\textbf{Student.} My self-consistency loop reports a residual $R=n_{\mathrm{out}}-n_{\mathrm{in}}$. Why doesn't its plain norm give me the energy error?

\textbf{Lecturer.} Because the energy weights wavelengths differently. Take Gaussian units, zero temperature, fixed electron number and $\langle a|b\rangle=\int ab\,d^3r$ over a periodic cell of volume $\Omega$. Let $U[n]$ be the interaction energy, with Hessian $K$, and $\Phi[V]$ the ground-state energy of independent electrons in $V=V_{\mathrm{ext}}+U'[n_{\mathrm{in}}]$, both assumed smooth. The gradient of $\Phi$ is $n_{\mathrm{out}}$. Its Hessian $\chi_0$ is symmetric and negative semidefinite, since a minimum of functions linear in $V$ is concave. To first order in the deviation $\delta=n_{\mathrm{in}}-n_*$ from the converged density,
\begin{equation}
R=-\epsilon\,\delta,\qquad \epsilon=1-\chi_0K .
\end{equation}

\textbf{Student.} But a product of symmetric operators needn't be symmetric. Why should the Jacobian $-\epsilon$ have real eigenvalues?

\textbf{Lecturer.} Change the metric. In the random-phase approximation (RPA), $K$ is the Coulomb kernel $v$. With $a(\mathbf r)=\sum_{\mathbf G}a_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$,
\begin{equation}
\langle a|v|b\rangle=\Omega\sum_{\mathbf G\ne0}\frac{4\pi e^2}{G^2}\,a_{\mathbf G}^*b_{\mathbf G}.
\end{equation}
For this or any positive $K$, the operator $K\epsilon=K-K\chi_0K$ is symmetric and $\langle a|K\epsilon|a\rangle\ge\langle a|K|a\rangle$. So $\epsilon$ is self-adjoint in the metric $K$, with eigenvalues $1+s\ge1$.

\textbf{Student.} That still isn't an energy.

\textbf{Lecturer.} Compare the Harris--Foulkes and Kohn--Sham energies,
\begin{align}
E_{\mathrm{HF}}&=\Phi-\langle U'[n_{\mathrm{in}}]|n_{\mathrm{in}}\rangle+U[n_{\mathrm{in}}],\\
E_{\mathrm{KS}}&=\Phi-\langle U'[n_{\mathrm{in}}]|n_{\mathrm{out}}\rangle+U[n_{\mathrm{out}}].
\end{align}
Work to second order from here on. Expanding $U$ about $n_{\mathrm{in}}$ gives
\begin{equation}
\Delta\equiv E_{\mathrm{KS}}-E_{\mathrm{HF}}=\tfrac12\langle R|K|R\rangle .
\end{equation}
The gradient of $E_{\mathrm{HF}}$ with respect to $n_{\mathrm{in}}$ is $KR=-K\epsilon\delta$, so it lies $\tfrac12\langle\delta|K\epsilon|\delta\rangle$ below the converged energy $E_*$. For one eigenmode, $\delta=-R/(1+s)$, and
\begin{equation}\label{eq:split}
D_{\mathrm{HF}}\equiv E_*-E_{\mathrm{HF}}=\frac{\Delta}{1+s},\qquad
D_{\mathrm{KS}}\equiv E_{\mathrm{KS}}-E_*=\frac{s\,\Delta}{1+s}.
\end{equation}
The modes are $K$-orthogonal, so their contributions add: $E_{\mathrm{HF}}\le E_*\le E_{\mathrm{KS}}$, and $\Delta$ bounds both errors.

\textbf{Student.} Suppose exchange and correlation make the kernel negative.

\textbf{Lecturer.} Then the bracket is lost. A mode of a uniform gas with $K<0$ and $-1<s<0$ has $\Delta<0$, and \eqref{eq:split} puts both energies above $E_*$. Keep the RPA from now on.

\textbf{Student.} Which error dominates, then?

\textbf{Lecturer.} Take $R=A\cos qz$ in an infinite, spin-degenerate uniform gas of density $n$, with energies counted per cell. The Fermi wavenumber is $k_F=(3\pi^2n)^{1/3}$, and the screening wavenumber obeys $k^2=4k_F/\pi a_0$, with $a_0$ the Bohr radius. Three inverse lengths leave two dimensionless groups, and $A$ fixes an energy scale:
\begin{equation}
x=\frac{q}{2k_F},\qquad \lambda=\frac{k^2}{4k_F^2}=\frac1{\pi k_Fa_0},\qquad E_0=\frac{\pi e^2A^2\Omega}{k^2}.
\end{equation}
The mean of $\cos^2qz$ is $1/2$, so $\Delta=\pi e^2A^2\Omega/q^2=E_0\lambda/x^2$. Lindhard's response gives
\begin{equation}
s=\frac{\lambda F(x)}{x^2},\qquad F=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right| .
\end{equation}
For long waves, $x^2\ll\min(1,\lambda)$, we have $F=1-x^2/3+O(x^4)$, hence
\begin{align}
D_{\mathrm{KS}}&=E_0\left[\frac{\lambda}{x^2}-1+O(x^2)\right],\\
D_{\mathrm{HF}}&=E_0\left[1-\left(\frac1\lambda-\frac13\right)x^2+O(x^4)\right].
\end{align}
The Kohn--Sham error diverges while the Harris--Foulkes error saturates.

\textbf{Student.} So I should trust Harris--Foulkes at every wavelength?

\textbf{Lecturer.} No. For $x^2\gg\max(1,\sqrt\lambda)$, $F=1/(3x^2)+1/(15x^4)+O(x^{-6})$, and the order reverses:
\begin{align}
D_{\mathrm{KS}}&=\frac{\lambda\Delta}{3x^4}\left[1+\frac1{5x^2}+O(x^{-4})\right],\\
D_{\mathrm{HF}}&=\Delta\left[1-\frac{\lambda}{3x^4}+O(x^{-6})\right].
\end{align}
The errors are equal at $s=1$, where $x_c^2=\lambda F(x_c)$. Inserting the two series gives the dense and dilute limits of this crossover:
\begin{equation}
x_c^2\simeq\lambda\left(1-\frac\lambda3\right)\quad(\lambda\ll1),\qquad
x_c^2\simeq\sqrt{\frac\lambda3}+\frac1{10}\quad(\lambda\gg1).
\end{equation}

\textbf{Student.} Where does the cell length $L$ enter?

\textbf{Lecturer.} Through the longest wave, $q=2\pi/L$, for which
\begin{equation}
1+s=\left(\frac{kL}{2\pi}\right)^2+1-\frac\lambda3+O(L^{-2}).
\end{equation}
At fixed $A$ and cross-section, $D_{\mathrm{KS}}$ grows as $L^3$ and $D_{\mathrm{HF}}$ as $L$. At fixed input error, $A\propto1+s$, and each gains another factor $L^4$. Mixing $n_{\mathrm{in}}\to n_{\mathrm{in}}+\alpha R$ multiplies this mode by $1-\alpha(1+s)$, so convergence needs $0<\alpha<2/(1+s)$, a window shrinking as $L^{-2}$.

\textbf{Student.} Does that matter for a 60~\AA{} cell of an aluminium line?

\textbf{Lecturer.} Model it as a uniform gas with an assumed density of 0.2~\AA$^{-3}$, an assumed cross-section of 100~\AA$^2$ and an assumed amplitude $A$ of 0.1\% of $n$. The numbers are the model's: $k=$ 2.09~\AA$^{-1}$, $\lambda=$ 0.332, and the crossover wavelength is 3.18~\AA. The longest wave has $x=$ 0.0289 and $1+s=$ 398, so $\alpha$ must stay below 0.00503. Its gap $\Delta=$ 990.0~meV splits into $D_{\mathrm{KS}}=$ 987.6~meV and $D_{\mathrm{HF}}=$ 2.5~meV. Doubling $L$ multiplies these errors by 8.02 and 2.00. The twentieth harmonic of the original cell, with the same plain norm, has a gap of 2.48~meV, of which the fraction 0.47 is Kohn--Sham error.

The two errors trade places at $x_c=$ 0.545: for longer waves $D_{\mathrm{KS}}$ approaches the diverging gap $\Delta$ while $D_{\mathrm{HF}}$ levels off at $E_0$, and for shorter ones $D_{\mathrm{HF}}$ takes up nearly the whole gap while $D_{\mathrm{KS}}$ drops steeply. The curves show all three energies in units of $E_0$ against $x$, with the full Lindhard function at $\lambda=$ 0.332 and with $A$ and $\Omega$ held fixed, so the plain norm of the residual is the same throughout.

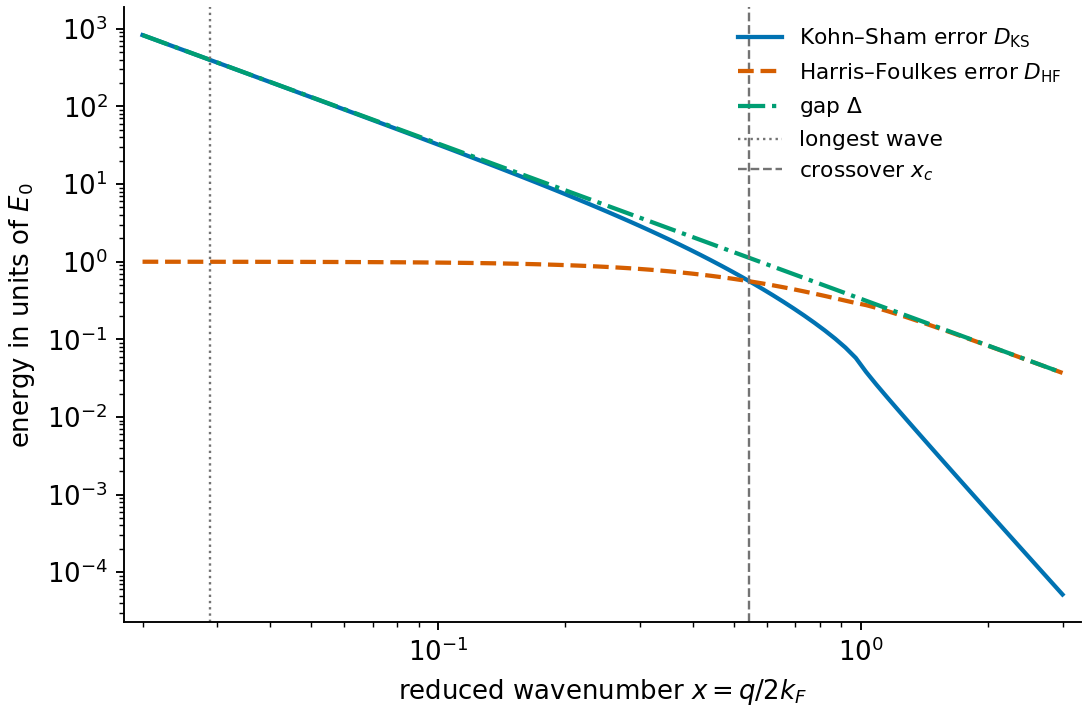

\textbf{Student.} Then why weight residuals by $w=(q^2+q_1^2)/q^2$ rather than by $v$?

\textbf{Lecturer.} That weight is the plain metric plus a multiple of the Coulomb one, $W=1+q_1^2v/4\pi e^2$, with a crossover at $q_1$. For $q\gg q_1$ it tends to the plain norm, with correction $q_1^2/q^2$. For $q\ll q_1$, $w=(q_1^2/q^2)(1+q^2/q_1^2)$ measures $\Delta$ up to a constant factor. An assumed $q_1=$ 1~\AA$^{-1}$ gives our longest wave $w=$ 92.2, which exceeds the Coulomb term by 1.1\%.

\textbf{Student.} And is $\epsilon$ still self-adjoint in that metric?

\textbf{Lecturer.} Subtract the adjoint:
\begin{equation}
W\epsilon-(W\epsilon)^\dagger=v\chi_0-\chi_0v .
\end{equation}
It is self-adjoint when $\chi_0$ commutes with $v$, as in the uniform gas. When $\chi_0$ couples waves of different $|\mathbf G|$, the commutator is nonzero: $\epsilon$ loses self-adjointness in $W$ and keeps it in the Coulomb metric.